# Can I extrapolate the early loss of bismuthine to the end of storage?

**Question.** I have a model of a closed, cooled vessel filled with bismuthine gas at 2 kPa. The hydride decomposes to solid bismuth and hydrogen, and the deposited metal speeds up the decomposition. With $x$ the decomposed fraction, I use

$$\frac{dx}{dt}=(k_0+k_1x)(1-x),\qquad x(0)=0,$$

with assumed constants $k_0=$ 0.002 per day and $k_1=$ 0.2 per day. Integrating this numerically over the first 2 days gives a pressure rise of 4.90 Pa. The vessel is to be stored for 30 days. Can I scale up the early loss to find how much bismuthine will be left? And when does the decomposition run fastest?

---

**Answer.** No. The straight line predicts a loss of 7.36 %, while the rate law gives 80.9 %. The decomposition runs fastest on day 22.8, before the storage ends.

## Premises

The reaction is

$$\mathrm{BiH_3(g)\rightarrow Bi(s)+\tfrac32\,H_2(g)}.$$

Volume and temperature are constant, the gases are ideal, all remaining hydride and all hydrogen stay in the gas, and the volume of the solid is left out. Times are in days and rate constants in day⁻¹.

Let $n$ be the amount of hydride, $n_0$ its initial value and $m=n_0-n$ the amount of deposited bismuth. The model takes the catalytic activity as proportional to $m$:

$$-\frac{dn}{dt}=(k_0+\kappa m)\,n.$$

Putting $n=n_0(1-x)$ and $m=n_0x$ gives your equation with $k_1=\kappa n_0$. Both $k_0$ and $k_1$ are positive constants.

The amount of gas is $n_0(1-x)+\tfrac32n_0x=n_0(1+x/2)$. The pressure rise therefore measures the loss:

$$\Delta p=\frac{p_0x}{2},\qquad x=\frac{2\,\Delta p}{p_0}.$$

## Wrong attempt: the straight line

**This attempt is wrong. Its error is located below.**

1. The pressure rise after $t_1=$ 2 days gives $x_1=2\Delta p/p_0$, a loss of 0.490 %.
2. Nearly all the hydride is still there, so the rate stays at its early mean value $x_1/t_1$.
3. At the end of storage, $t_e=$ 30 days, the loss is therefore
$$x_{\text{lin}}=\frac{x_1}{t_1}\,t_e,$$
which is 7.36 %. *(Wrong result.)*

## The symptom

Put the attempt's own final loss back into the rate law. The line assumes a rate of 0.00245 per day throughout. At $x=x_{\text{lin}}$, however, the law demands

$$(k_0+k_1x_{\text{lin}})(1-x_{\text{lin}}),$$

which is 0.0155 per day, or 6.31 times the assumed rate. The predicted state contradicts the constant rate used to reach it.

## The faulty line

Step 2 is at fault. A small $x$ keeps the factor $1-x$ close to 1, but it does not keep $k_0+k_1x$ close to $k_0$. That second condition requires

$$x\ll\frac{k_0}{k_1}.$$

Here $k_0/k_1$ is 0.0100. After the first 2 days, the catalytic term $k_1x_1$ is already 0.490 times $k_0$.

The expansion about $t=0$ shows the same thing:

$$x=k_0t+\tfrac12k_0(k_1-k_0)t^2+O(t^3).$$

The initial slope contains $k_0$ alone. The autocatalysis first enters through the curvature, which a straight line discards.

## Mended derivation

Separate the variables and split the fraction, with $s=k_0+k_1$:

$$\frac{1}{(k_0+k_1x)(1-x)}=\frac1s\left[\frac{k_1}{k_0+k_1x}+\frac1{1-x}\right].$$

Integration from $0$ to $x$ gives the time needed to reach a loss $x<1$:

$$t=\frac1s\ln\frac{k_0+k_1x}{k_0(1-x)}.$$

Hence $k_0+k_1x=k_0(1-x)e^{st}$. Collecting the terms in $x$ yields

$$\boxed{x(t)=\frac{k_0\,(e^{st}-1)}{k_1+k_0e^{st}}}$$

At $t=0$ this gives $x=0$, and for $t\to\infty$ it tends to 1.

**When is the rate highest?** Write $r=dx/dt$. Differentiating the rate law gives

$$\frac{dr}{dt}=(k_1-k_0-2k_1x)\,r.$$

Since $r>0$, the loss $x$ grows steadily and the bracket falls steadily. For $k_1>k_0$ the bracket starts positive and changes sign once, at

$$x_*=\frac{k_1-k_0}{2k_1}.$$

At this point $k_0+k_1x_*=s/2$ and $1-x_*=s/(2k_1)$. The expression for $t$ then gives

$$\boxed{t_*=\frac{\ln(k_1/k_0)}{s}},\qquad r_{\max}=\frac{s^2}{4k_1}.$$

For $k_1\le k_0$ the bracket is negative at every $t>0$, so the rate is highest at $t=0$.

With your constants, $t_*$ is 22.8 days and the highest rate is 0.0510 per day, which is 20.8 times the early mean rate. Up to $t_*$ the curve $x(t)$ is convex. A line through its points at $0$ and $t_1<t_*$ therefore lies below it for $t_1<t\le t_*$.

The plot below shows the loss over the storage time from the rate law, with $k_0=$ 0.002 and $k_1=$ 0.2 per day, and from the straight line through the loss at $t_1=$ 2 days. The two nearly coincide in the first days, but then the rate law climbs far above the line. It is steepest at the marked time $t_*$ and flattens afterwards as the hydride runs out.

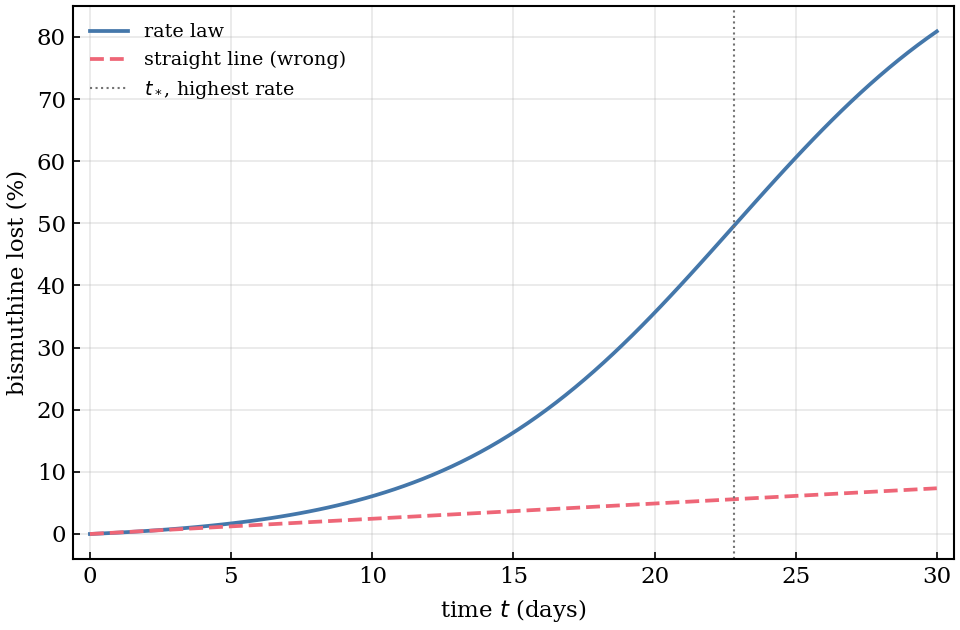

## Size of the error

The hydrogen fraction of the gas follows from the amounts above:

$$y_{\mathrm{H_2}}=\frac{\tfrac32x}{1+x/2}=\frac{3x}{2+x}.$$

After 30 days the two calculations give:

| Quantity | Straight line (wrong) | Rate law |
|---|---:|---:|
| Bismuthine lost | 7.36 % | 80.9 % |
| Bismuthine left | 92.6 % | 19.1 % |
| Pressure rise | 73.6 Pa | 809 Pa |
| Hydrogen in the gas, by amount | 10.6 % | 86.4 % |

The straight line understates the loss by a factor of 11.0 and overstates the remaining bismuthine by a factor of 4.85.

The error also shifts a storage limit. Suppose the permitted loss is $x_a=$ 0.1. The straight line reaches it after 40.8 days and would approve the whole storage period. The rate law reaches it after

$$t_a=\frac1s\ln\frac{k_0+k_1x_a}{k_0(1-x_a)},$$

which is 12.4 days. These figures belong to the model with your assumed $k_0$ and $k_1$.